\section{Trap parameters from surface-potential readings}

An exponential tail of trap states gives the surface potential of a thick-film transistor in closed form. The same relation, read backwards, turns three readings into the slope of the tail, its trapped density and the flat-band voltage. The system treated here is a model $n$-channel transistor with an amorphous oxide semiconductor on a gate oxide.

\subsection{The forward relation}

The film fills $x>0$, with the gate oxide at $x<0$. Let $\psi(x)$ be the electrostatic potential, $p=\psi(0)$ the surface potential, $V$ the channel (quasi-Fermi) potential and $q>0$ the elementary charge. The premises are that trapped electrons carry all the charge of the film, that their number density is
\begin{equation}
 n_t(x)=n_{t0}\exp\!\left[\frac{q(\psi(x)-V)}{kT_t}\right],
 \label{eq:density}
\end{equation}
and that the field and the trapped density vanish deep in the film. Here $T_t$ is the characteristic temperature of the tail, and $n_{t0}$ is the trapped density where $\psi=V$. With the film permittivity $\varepsilon$, Poisson's equation reads $\varepsilon\psi''=qn_t$. Multiplication by $\psi'$ and use of $n_t'=qn_t\psi'/(kT_t)$ give
\begin{equation}
 \frac{\varepsilon}{2}\frac{d}{dx}(\psi')^2=kT_t\frac{dn_t}{dx}
 \quad\Longrightarrow\quad
 \frac{\varepsilon}{2}(\psi')^2=kT_t\,n_t .
\end{equation}
The integration constant is zero by the condition deep in the film. By Gauss's law the magnitude of the trapped charge per area is $Q=\varepsilon|\psi'(0)|$. With the abbreviations
\begin{equation}
 \varphi=\frac{2kT_t}{q},\qquad
 A=\frac{\sqrt{2\varepsilon kT_t n_{t0}}}{C_i},
 \label{eq:abbr}
\end{equation}
where $C_i$ is the oxide capacitance per area, this charge is $Q=C_iA\,e^{(p-V)/\varphi}$. The gate voltage $V_G$ is the sum of the flat-band voltage $V_{FB}$, the surface potential and the oxide voltage $Q/C_i$:
\begin{equation}
 V_G=V_{FB}+p+A\,e^{(p-V)/\varphi}.
 \label{eq:gate}
\end{equation}
Set $w=(A/\varphi)e^{(p-V)/\varphi}$. Then $p=V_G-V_{FB}-\varphi w$, and insertion of this $p$ into the definition of $w$ gives
\begin{equation}
 w\,e^{w}=\frac{A}{\varphi}\exp\!\left(\frac{V_G-V_{FB}-V}{\varphi}\right).
\end{equation}
The right side is positive, so the one real solution is the principal Lambert function $W_0$ of it:
\begin{equation}
 p=V_G-V_{FB}-\varphi\,W_0\!\left[\frac{A}{\varphi}
 \exp\!\left(\frac{V_G-V_{FB}-V}{\varphi}\right)\right].
 \label{eq:lambert}
\end{equation}
Differentiation of Eq.~\eqref{eq:gate} at fixed parameters and fixed $V$ yields
\begin{equation}
 \frac{dV_G}{dp}=1+w,\qquad \frac{dp}{dV_G}=\frac{1}{1+w}.
 \label{eq:slope}
\end{equation}

\subsection{The data}

Source and drain are grounded, so $V=0$. The oxide is 200 nm thick. Its relative permittivity is assumed to be 3.9, and that of the film is assumed to be 10. The gate voltage is adjusted until the surface potential reads one of three equally spaced values. The following readings are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
$j$ & $p_j$ (mV) & $V_{G,j}$ (V)\\
\hline
1 & 200 & 2.34\\
2 & 280 & 7.18\\
3 & 360 & 20.61\\
\hline
\end{tabular}
\end{center}

A fourth reading, likewise made for the exercise, is kept out of the inversion: at $V_{G,4}=$ 12.00 V the surface potential reads 319 mV. The standard uncertainties are $\sigma_V=$ 0.01 V for each gate voltage and $\sigma_p=$ 0.5 mV for each surface potential. All errors are taken as independent, with zero mean. The task is to find $T_t$, $n_{t0}$ and $V_{FB}$ with their uncertainties.

\subsection{Inversion}

Let $\Delta=p_2-p_1=p_3-p_2$ and $y_j=V_{G,j}-p_j$. With
\begin{equation}
 r=e^{\Delta/\varphi},\qquad B=A\,e^{p_1/\varphi},
\end{equation}
Eq.~\eqref{eq:gate} becomes
\begin{equation}
 y_j=V_{FB}+B\,r^{\,j-1},\qquad j=1,2,3.
 \label{eq:geometric}
\end{equation}
The differences $y_2-y_1=B(r-1)$ and $y_3-y_2=Br(r-1)$ are free of $V_{FB}$, and their ratio is free of $B$. Hence
\begin{equation}
 r=\frac{y_3-y_2}{y_2-y_1},\qquad
 B=\frac{y_2-y_1}{r-1},\qquad
 V_{FB}=y_1-B,
 \label{eq:inversion}
\end{equation}
and the physical parameters follow as
\begin{equation}
 T_t=\frac{q\Delta}{2k\ln r},\qquad
 A=B\,e^{-p_1/\varphi},\qquad
 n_{t0}=\frac{(C_iA)^2}{2\varepsilon kT_t}.
 \label{eq:parameters}
\end{equation}
The solution is unique whenever $y_3-y_2>y_2-y_1>0$, which makes $r>1$ and $B>0$.

The readings give $y_2-y_1=$ 4.76 V and $y_3-y_2=$ 13.35 V, so that $r=$ 2.805 and $\varphi=$ 77.6 mV. The tail temperature is $T_t=$ 450 K. Further, $B=$ 2.64 V, $V_{FB}=$ −0.498 V and $A=$ 0.200 V. The assumed oxide permittivity gives $C_i=$ 17.3 nF/cm$^2$, and with the assumed film permittivity the trapped density at $p=V$ is $n_{t0}=$ 1.09 × 10¹⁵ cm$^{-3}$.

The permittivities do not enter Eq.~\eqref{eq:inversion}. The values of $T_t$ and $V_{FB}$ are therefore independent of both assumptions, whereas $n_{t0}$ is proportional to $C_i^2/\varepsilon$.

\subsection{How errors in the data carry through}

Write each reading as its true value plus an error, $\delta V_j$ for the gate voltage and $\delta p_j$ for the surface potential. Let $\delta V_{FB}$, $\delta B$ and $\delta\ln r$ be the resulting errors of the inferred parameters, with $p_1$ and $\Delta$ held at their nominal values in the definitions of $B$ and $r$. To first order, Eqs.~\eqref{eq:gate} and \eqref{eq:slope} require
\begin{equation}
 e_j\equiv\delta V_j-(1+w_j)\,\delta p_j
 =\delta V_{FB}+r^{\,j-1}\left[\delta B+(j-1)B\,\delta\ln r\right],
 \label{eq:linear}
\end{equation}
with $w_j=(y_j-V_{FB})/\varphi$. An error in the surface potential thus acts as a gate-voltage error magnified by $1+w_j$. The variance of $e_j$ is
\begin{equation}
 \sigma_j^2=\sigma_V^2+(1+w_j)^2\sigma_p^2 .
 \label{eq:sigma}
\end{equation}
The three linear equations \eqref{eq:linear} have the solution
\begin{align}
 \delta V_{FB}&=\frac{r^2e_1-2r\,e_2+e_3}{(r-1)^2},
 \label{eq:dvfb}\\
 \delta B&=\frac{(1-2r)e_1+2r\,e_2-e_3}{(r-1)^2},
 \label{eq:db}\\
 B\,\delta\ln r&=\frac{r\,e_1-(1+r)e_2+e_3}{r(r-1)}.
 \label{eq:dr}
\end{align}

\paragraph{Tail temperature.}
Since $T_t\propto1/\ln r$ at the nominal $\Delta$, $\delta T_t/T_t=-\delta\ln r/\ln r$. Equation~\eqref{eq:dr}, with $B$ expressed by the differences of the $y_j$, gives
\begin{equation}
 \frac{u(T_t)}{T_t}=\frac{1}{\ln r}\left[
 \frac{\sigma_1^2}{(y_2-y_1)^2}
 +\left(\frac{1}{y_2-y_1}+\frac{1}{y_3-y_2}\right)^{\!2}\sigma_2^2
 +\frac{\sigma_3^2}{(y_3-y_2)^2}\right]^{1/2}.
 \label{eq:ut}
\end{equation}
The three terms, each taken alone, contribute as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $w_j$ & $\sigma_j$ (V) & part of $u(T_t)$ (K)\\
\hline
1 & 34.0 & 0.0202 & 1.85\\
2 & 95.4 & 0.0492 & 6.12\\
3 & 267 & 0.135 & 4.40\\
\hline
\end{tabular}
\end{center}

Their root sum of squares is $u(T_t)=$ 7.8 K. The middle reading contributes most. In each row the surface-potential term of Eq.~\eqref{eq:sigma} exceeds the gate-voltage term.

A lower bound shows what sets this uncertainty. Equation~\eqref{eq:sigma} implies $\sigma_j>w_j\sigma_p$, and Eq.~\eqref{eq:geometric} implies $w_j=Br^{\,j-1}/\varphi$. Insertion into Eq.~\eqref{eq:ut} gives
\begin{equation}
 \frac{u(T_t)}{T_t}>\frac{\sigma_p}{\Delta}\,
 \frac{\sqrt{2(1+r+r^2)}}{r-1}.
 \label{eq:bound}
\end{equation}
For the present data the bound is 7.5 K. Both factors on the right fall as $\Delta$ grows at fixed $\sigma_p$ and $T_t$: the second does so because the derivative of $(1+r+r^2)/(r-1)^2$ with respect to $r$ is $-3(r+1)/(r-1)^3<0$. A wider spacing of the surface potentials therefore lowers the bound, whereas a more precise voltmeter at the gate leaves it unchanged.

How much does a wider spacing of the surface potentials improve the tail temperature? The figure shows $u(T_t)$ from Eq.~\eqref{eq:ut} and its lower bound against $\Delta$, for the inferred tail with $p_1=$ 200 mV and $\sigma_p=$ 0.5 mV held fixed. All three curves fall steeply as $\Delta$ grows; the one for $\sigma_V=$ 0.01 V already lies close to the bound, whereas the one for $\sigma_V=$ 0.1 V stays well above it.

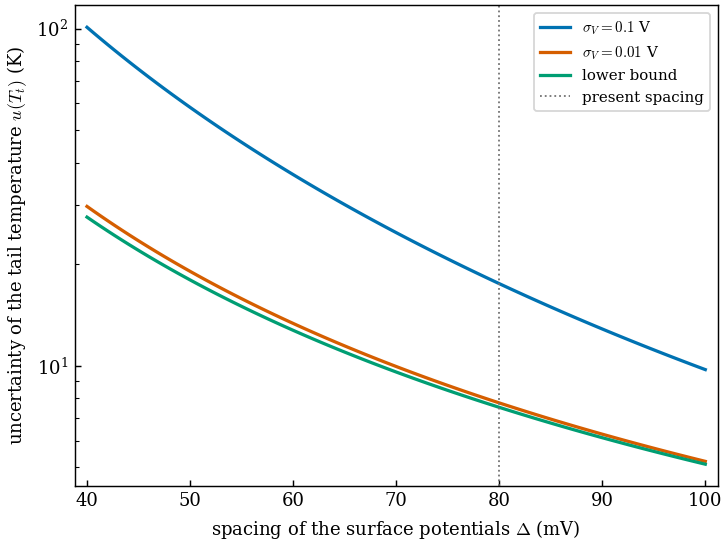

\paragraph{Flat-band voltage.}
Equation~\eqref{eq:dvfb} gives
\begin{equation}
 u(V_{FB})=\frac{\sqrt{r^4\sigma_1^2+4r^2\sigma_2^2+\sigma_3^2}}{(r-1)^2},
\end{equation}
which is 0.11 V.

\paragraph{Trapped density.}
From Eq.~\eqref{eq:parameters}, $\ln A=\ln B-(p_1/\Delta)\ln r$ and $\ln n_{t0}=2\ln A-\ln T_t+\text{const}$ at fixed permittivities and oxide thickness. Hence
\begin{equation}
 \delta\ln n_{t0}=\frac{2\,\delta B}{B}
 +\left(\frac{1}{\ln r}-\frac{2p_1}{\Delta}\right)\delta\ln r .
 \label{eq:dn}
\end{equation}
The errors $\delta B$ and $\delta\ln r$ stem from the same readings, so Eqs.~\eqref{eq:db} and \eqref{eq:dr} must be inserted before the squares are taken. The coefficients of $e_1$, $e_2$ and $e_3$ are then combined with the variances $\sigma_j^2$. The result is a relative uncertainty of 15 percent, or $u(n_{t0})=$ 1.6 × 10¹⁴ cm$^{-3}$. The correlation coefficient between the errors of $T_t$ and $\ln n_{t0}$ is 1.0: a tail inferred as too shallow in slope comes with too large a density at $p=V$.

The extrapolation from $p_1$ down to $p=0$ enlarges the relative uncertainty of $n_{t0}$. The trapped density at the surface for the first reading is $n_1=n_{t0}e^{2p_1/\varphi}=(C_iB)^2/(2\varepsilon kT_t)$, and its error lacks the term with $p_1/\Delta$:
\begin{equation}
 \delta\ln n_1=\frac{2\,\delta B}{B}+\frac{\delta\ln r}{\ln r}.
\end{equation}
Its value is 1.88 × 10¹⁷ cm$^{-3}$ with a relative uncertainty of 5.8 percent, smaller than that of $n_{t0}$.

\subsection{Test against the fourth reading}

With the inferred parameters, Eq.~\eqref{eq:lambert} predicts $\hat p_4=$ 318.7 mV at $V_{G,4}$, where $w_4=$ 157. Let $s=(\hat p_4-p_1)/\Delta$. The parameter errors shift the gate voltage that belongs to this surface potential by
\begin{equation}
 \delta G=\delta V_{FB}+r^s(\delta B+sB\,\delta\ln r)
 =\sum_{j=1}^{3}L_j e_j ,
\end{equation}
where the $L_j$ are the coefficients obtained from Eqs.~\eqref{eq:dvfb}--\eqref{eq:dr}. The fourth gate voltage has its own error $\delta V_4$, and Eq.~\eqref{eq:slope} converts both into an error of the prediction:
\begin{equation}
 \delta\hat p_4=\frac{\delta V_4-\sum_jL_je_j}{1+w_4},\qquad
 u(\hat p_4)=\frac{\sqrt{\sigma_V^2+\sum_jL_j^2\sigma_j^2}}{1+w_4}.
\end{equation}
This gives $u(\hat p_4)=$ 0.40 mV. The reading minus the prediction is 0.33 mV, and the standard uncertainty of this difference is $\sqrt{\sigma_p^2+u^2(\hat p_4)}=$ 0.64 mV. The difference is smaller in magnitude than its uncertainty, so the fourth reading is consistent with the inferred exponential tail.

The inferred parameters of the model transistor are
\begin{itemize}
 \item $T_t=$ 450 K with $u(T_t)=$ 7.8 K;
 \item $V_{FB}=$ −0.50 V with $u(V_{FB})=$ 0.11 V;
 \item $n_{t0}=$ 1.09 × 10¹⁵ cm$^{-3}$ with $u(n_{t0})=$ 1.6 × 10¹⁴ cm$^{-3}$, at the assumed permittivities.
\end{itemize}